\section*{Solder balls freezing on dispersed nucleants: comments in the margin}

Equal solder balls, each of volume $V$, are cooled from the melt. Let $n(\Delta T)$ be the number of nucleants per volume of melt that become active by undercooling $\Delta T$. The expected fraction of balls still liquid is
\begin{equation}
f(\Delta T)=\exp\left[-V\,n(\Delta T)\right].
\label{eq:law}
\end{equation}
At a given undercooling, $f$ does not depend on the cooling rate. For nucleants on the pad, $V$ becomes the pad area and $n$ becomes a number per pad area. The comments below supply the premises and the steps between them and this law.

\paragraph{On ``active by undercooling $\Delta T$''.}
The undercooling is $\Delta T=T_0-T$. Here $T_0$ is the fixed temperature at which tin crystals coexist with melt of the ball's composition. A ball counts as liquid as long as it contains no tin crystal. A nucleant site is active once it has been cooled far enough to start one.

The word ``by'' makes $n$ a cumulative count. It includes the sites that become active at small undercooling as well as those that become active at $\Delta T$ itself, so $n$ cannot decrease as $\Delta T$ grows. The sites that become active between $\Delta T$ and $\Delta T+\mathrm{d}\Delta T$ number $n'(\Delta T)\,\mathrm{d}\Delta T$ per volume, where the prime denotes the derivative. The units separate the two quantities: $Vn$ is a pure number, whereas $Vn'$ is an inverse temperature and cannot stand alone in an exponent.

\paragraph{On the premises.}
Four premises carry the derivation.
\begin{enumerate}
\item[(A)] \emph{Fixed thresholds.} Site $i$ has a threshold $u_i$. It starts a crystal at the moment when the undercooling of the surrounding liquid first reaches $u_i$, with no waiting time. The threshold does not depend on the cooling rate.
\item[(B)] \emph{Random scatter.} The balls are separate portions of one large melt of volume $V_0$. Whatever their thresholds, the sites have positions that are independent of one another and uniformly distributed over $V_0$.
\item[(C)] \emph{One site suffices.} The first active site in a ball ends its liquid state, and no crystal arises in any other way.
\item[(D)] \emph{One temperature.} Each liquid ball has a uniform temperature, and all balls follow the same imposed cooling until they freeze. The undercooling starts from zero and does not decrease.
\end{enumerate}

\paragraph{On the step from freezing to counting.}
If a ball contains a site with $u_i\le\Delta T$, that site's threshold has been reached by the time the undercooling is $\Delta T$. By (A) and (C) the ball has then frozen, on this site or on an earlier one. If the ball contains no such site, nothing in it has started a crystal, and by (C) it is liquid. Hence
\begin{equation}
\text{ball liquid at }\Delta T
\quad\Longleftrightarrow\quad
\text{ball contains no site with }u_i\le\Delta T .
\label{eq:equiv}
\end{equation}
The latent heat released after the first crystal has formed may warm the ball and leave its other sites unused. This does not affect \eqref{eq:equiv}, because the statement concerns the ball's history up to its first crystal. A problem about freezing has thus become a problem about where points fall.

\paragraph{On the exponential.}
Let $N$ sites in the large melt have thresholds up to $\Delta T$, and write $n_0=N/V_0$. These sites were selected by threshold, so by (B) their positions are still independent and uniform. One of them lies in a chosen ball with probability $x=V/V_0$ and misses it with probability $1-x$. All $N$ miss it with probability
\begin{equation}
P_0=(1-x)^N .
\label{eq:miss}
\end{equation}
The limit to take is that of a large melt at fixed site density: $V_0\to\infty$ and $n_0\to n$, with $V$ fixed. To see what happens to $P_0$, start from
\begin{equation}
-\ln(1-x)=\int_0^x\frac{\mathrm{d}s}{1-s},\qquad 0<x<1 .
\end{equation}
On the interval of integration the integrand lies between $1$ and $1/(1-x)$, so the integral lies between $x$ and $x/(1-x)$. Multiplication by $-N$ and use of $Nx=n_0V$ give
\begin{equation}
-\frac{n_0V}{1-x}\;\le\;\ln P_0\;\le\;-n_0V .
\label{eq:squeeze}
\end{equation}
As $V_0\to\infty$, $x\to0$ and both bounds tend to $-nV$. Therefore $P_0\to\exp(-nV)$, which with \eqref{eq:equiv} is the law \eqref{eq:law}. The shape of the ball has not entered, because a uniformly placed point falls in a region with a probability set by the region's volume.

\paragraph{On the name ``Poisson''.}
The same counting gives the probability that a ball contains $k$ sites with thresholds up to $\Delta T$. With $\lambda_0=Nx=n_0V$,
\begin{equation}
P_k=\binom{N}{k}x^k(1-x)^{N-k}
=\frac{1}{k!}\left[\prod_{j=0}^{k-1}(\lambda_0-jx)\right]\frac{(1-x)^N}{(1-x)^k}.
\end{equation}
The second form follows because the binomial coefficient is $N(N-1)\cdots(N-k+1)/k!$ and each of its $k$ factors takes one factor $x$, with $(N-j)x=\lambda_0-jx$. For fixed $k$ the product tends to $\lambda^k$, where $\lambda=nV$, and the denominator tends to $1$. The remaining factor $(1-x)^N$ tends to $e^{-\lambda}$ by \eqref{eq:squeeze}. Thus
\begin{equation}
P_k\to\frac{\lambda^k e^{-\lambda}}{k!},\qquad \lambda=V\,n(\Delta T).
\label{eq:poisson}
\end{equation}
This is the Poisson distribution with mean $\lambda$, and the liquid fraction is its term $k=0$. A mean of one site per ball therefore does not freeze every ball. At $\lambda=1$ the fraction $e^{-1}$ is still liquid, because some balls hold two or more sites while others hold none.

\paragraph{On ``fraction'' as against ``probability''.}
The derivation gives a probability for one ball, whereas a reflow batch gives a fraction of $M$ balls. Two chosen balls together occupy twice the volume $V$, so both are free of sites with thresholds up to $\Delta T$ with probability
\begin{equation}
(1-2x)^N\to \left(e^{-nV}\right)^2=f^2 .
\end{equation}
Let $\xi_i$ be $1$ if ball $i$ is liquid and $0$ if it is frozen. Each $\xi_i$ has mean $f$. Since $\xi_i^2=\xi_i$, its variance is $f-f^2=f(1-f)$. The covariance of two different balls is $f^2-f\cdot f=0$. The observed fraction $\hat f=M^{-1}\sum_i\xi_i$ therefore has
\begin{equation}
\langle\hat f\rangle=f,\qquad
\sigma_{\hat f}=\sqrt{\frac{f(1-f)}{M}} .
\label{eq:scatter}
\end{equation}
The law fixes the mean of the observed fraction, and the scatter about this mean shrinks as $M^{-1/2}$.

\paragraph{On ``independent of cooling rate''.}
Let the undercooling grow as $\Delta T=qt$ with constant $q>0$. Differentiating \eqref{eq:law} with respect to time gives
\begin{equation}
\frac{\mathrm{d}f}{\mathrm{d}t}=-V\,n'(\Delta T)\,q\,f,
\qquad\text{hence}\qquad
\frac{\mathrm{d}f}{\mathrm{d}\Delta T}=-V\,n'(\Delta T)\,f .
\end{equation}
Faster cooling makes balls freeze sooner on the clock. The factor $q$ cancels when the same events are sorted by undercooling.

This independence comes from (A). To see this, replace (A) by a waiting process in which a liquid ball acquires its first crystal during $\mathrm{d}t$ with probability $V J(\Delta T)\,\mathrm{d}t$, where $J$ is a nucleation rate per volume. Then $\mathrm{d}f/\mathrm{d}t=-VJf$. With $f=1$ at $t=0$ and $\mathrm{d}t=\mathrm{d}u/q$,
\begin{equation}
f=\exp\left[-\frac{V}{q}\int_0^{\Delta T}J(u)\,\mathrm{d}u\right].
\label{eq:rate}
\end{equation}
Doubling $q$ now halves the exponent at fixed $\Delta T$. Both processes give an exponential in $V$, so an exponential dependence on volume does not tell them apart. A comparison at two cooling rates does, wherever the integral in \eqref{eq:rate} is positive.

\paragraph{On comparing two ball sizes.}
Let balls of volumes $V_1$ and $V_2$ come from melt with the same $n(\Delta T)$. At equal undercooling, $\ln f_1=-V_1n$ and $\ln f_2=-V_2n$. Eliminating $n$ gives
\begin{equation}
f_2=f_1^{\,V_2/V_1}.
\label{eq:scale}
\end{equation}
This relation needs no formula for $n$. For spheres, $V=\pi d^3/6$ and the exponent is $(d_2/d_1)^3$. The undercooling $\Delta T_{1/2}$ at which half the balls are liquid follows from $f=1/2$:
\begin{equation}
n(\Delta T_{1/2})=V^{-1}\ln 2 .
\label{eq:median}
\end{equation}
A smaller ball needs a larger cumulative density to reach this point. If $n$ increases strictly, it therefore needs a larger undercooling.

\paragraph{On ``equal balls''.}
If the volumes in a batch differ, the expected liquid fraction is the mean of \eqref{eq:law} over the balls, $\langle e^{-Vn}\rangle$. The exponential lies on or above its tangent at the mean volume:
\begin{equation}
e^{-Vn}\ge e^{-\langle V\rangle n}\left[1-n\,(V-\langle V\rangle)\right].
\end{equation}
On averaging, the term in $V-\langle V\rangle$ vanishes, so $\langle e^{-Vn}\rangle\ge e^{-\langle V\rangle n}$. Inserting the mean volume in \eqref{eq:law} cannot overestimate the liquid fraction of a mixed batch.

\paragraph{On sites on the pad.}
Now let the sites sit on the pads, scattered independently and uniformly over a large total pad area $A_0$, and let each ball wet an area $A$. If $N_A$ sites have thresholds up to $\Delta T$, all of them miss a chosen pad with probability $(1-A/A_0)^{N_A}$. This is \eqref{eq:miss} with area in place of volume. With $N_A/A_0\to n_A(\Delta T)$, the same bounds give
\begin{equation}
f=\exp\left[-A\,n_A(\Delta T)\right].
\label{eq:pad}
\end{equation}
Both factors in the exponent have changed: $n_A$ is a number per area, so $An_A$ is again a pure number. If sites of both kinds are present and their positions are independent, a ball is liquid when it has escaped both. The probabilities multiply:
\begin{equation}
f=\exp\left[-V\,n(\Delta T)-A\,n_A(\Delta T)\right].
\end{equation}
If the pad diameter is the same fraction of the ball diameter for both sizes, then $A\propto d^2$. For pad sites alone the exponent in \eqref{eq:scale} is then $(d_2/d_1)^2$ instead of $(d_2/d_1)^3$.

\paragraph{On numbers: two BGA balls.}
Take spherical Sn-3.0Ag-0.5Cu balls (mass percent) of diameters 760\,$\mu$m and 300\,$\mu$m, with nucleants in the volume and none on the pad. The site density is a model,
\begin{equation}
n(\Delta T)=n_r\left(\frac{\Delta T}{\Delta T_r}\right)^m,
\end{equation}
with assumed parameters $n_r=2$\,mm$^{-3}$, $\Delta T_r=20$\,K and $m=4$. The results are therefore those of the model, not measured properties of the alloy. Equation \eqref{eq:median} becomes
\begin{equation}
\Delta T_{1/2}=\Delta T_r\left(\frac{\ln 2}{n_r V}\right)^{1/m}.
\end{equation}
At $\Delta T=25$\,K the density of active sites is $n=4.88$\,mm$^{-3}$. The last row of the table applies \eqref{eq:scatter} to a batch of $M=400$ balls of each size.

\begin{center}
\begin{tabular}{lcc}
\hline
Ball diameter ($\mu$m) & 760 & 300\\
\hline
Volume $V$ (mm$^3$) & 0.230 & 0.0141\\
Mean number of active sites $Vn$ & 1.12 & 0.0690\\
Liquid fraction $f$ & 0.326 & 0.933\\
Half-liquid undercooling $\Delta T_{1/2}$ (K) & 22.2 & 44.5\\
Standard deviation of $\hat f$ & 0.023 & 0.012\\
\hline
\end{tabular}
\end{center}

The volumes differ by a factor of 16.3, and so do the logarithms of the liquid fractions. Suppose instead that pad sites alone had produced the same $f_1=0.326$, with pad diameters in proportion to ball diameters. The logarithms would then differ by a factor of 6.42, and the smaller balls would have $f_2=0.840$ instead of 0.933.

The smaller balls stay liquid to larger undercooling than the larger ones, and more so with volume sites than with pad sites alone. The figure shows this for diameters of 760 and 300\,$\mu$m, with $n_r=2$\,mm$^{-3}$, $\Delta T_r=20$\,K and $m=4$ held fixed and the pad sites chosen to give the larger balls the same $f_1$ at every undercooling. With volume sites, the curves cross the half-liquid line at 22.2\,K for the larger balls and 44.5\,K for the smaller ones; the pad-site curve crosses it in between.

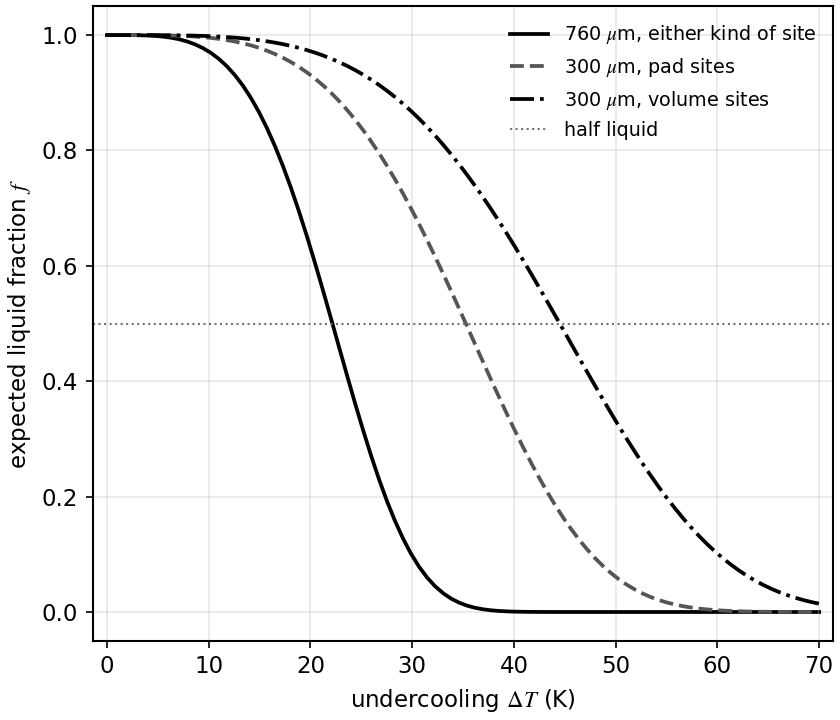

